A Hall measurement gives an apparent electron density, found by assuming that the Hall factor $r$ is exactly one. Ines and Tom are looking at what a classical transport model gives for n-type InP at 50 K, with electrons scattered by charged impurities and by thermal strain, or by strain alone. They disagree about what makes the apparent density wrong.

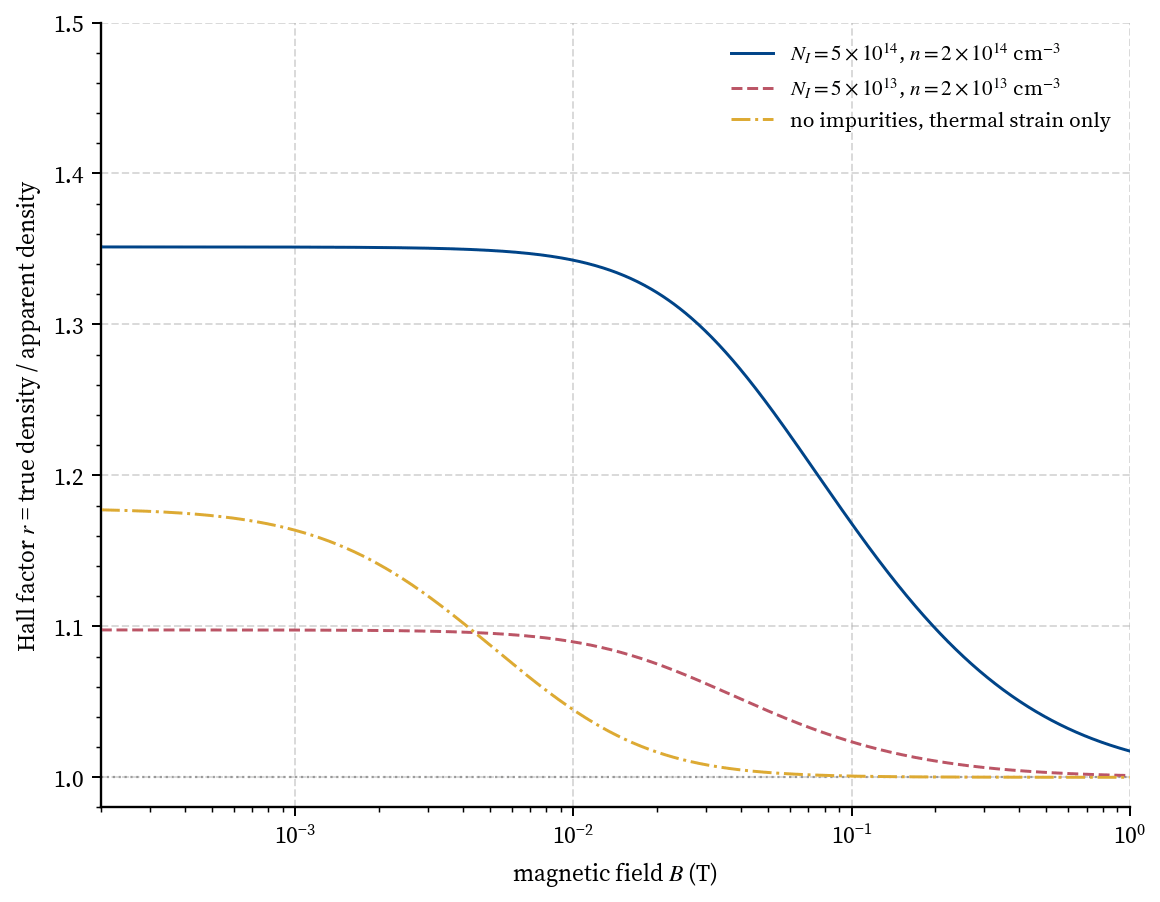

**Tom:** Impurities do. Look at 0.1 T: the dirtiest sample is highest, the impurity-free one lowest. Clean the crystal and the error goes away.

**Ines:** I'd say the error isn't a measure of dirt at all. Follow the yellow and salmon curves to the left edge.

**Tom:** They cross near 4 mT. Below that, the crystal without impurities is the worse of the two, about 1.18 against 1.10. But more scattering should mean more error, surely?

**Ines:** Test that. In this model the field enters only through $B\tau$, where $\tau$ is the relaxation time. Suppose impurities just made every $\tau$ eight times shorter. What would happen to the yellow curve?

**Tom:** Each value of $r$ would need eight times the field. On a logarithmic axis the curve would slide right, with its plateau at the same height.

**Ines:** And the salmon curve?

**Tom:** It is further right: its excess over one has halved near 40 mT, against 5 mT for yellow. But its plateau is lower, and no slide can do that. So impurities must change how $\tau$ depends on energy.

**Ines:** Yes. In weak field $r=\langle\tau^2\rangle/\langle\tau\rangle^2$, averaged over the electrons' energies with the weight for conduction. Only the relative spread of $\tau$ counts. For thermal strain $\tau\propto\varepsilon^{-1/2}$, with $\varepsilon$ the electron energy, and the averages give $3\pi/8\approx1.18$.

**Tom:** That's the yellow plateau, with no material constant in it. And charged impurities deflect slow electrons most, so their $\tau$ rises with energy.

**Ines:** The two trends oppose each other. With a few impurities, they partly cancel and $\tau$ becomes more uniform. With ten times as many, the impurity trend wins, and you get the blue plateau.

**Tom:** So at 1 mT, cleaning the salmon sample completely would take the apparent density from 9% too low to about 14% too low. Yet at 0.1 T I was right.

**Ines:** About the order, yes. There the clean crystal's long $\tau$ helps: its electrons already drift at nearly $E/B$, whatever their energy, so their spread in $\tau$ hardly matters.

**Tom:** Would you trust the plateau heights in a real sample?

**Ines:** Not closely. Collisions between electrons are left out; an estimate puts the blue plateau at 1.21 to 1.26 with them, instead of 1.35. They could shift the other two as well, so I wouldn't promise that crossing in the laboratory. The classical strong-field limit, $r\to1$, survives them.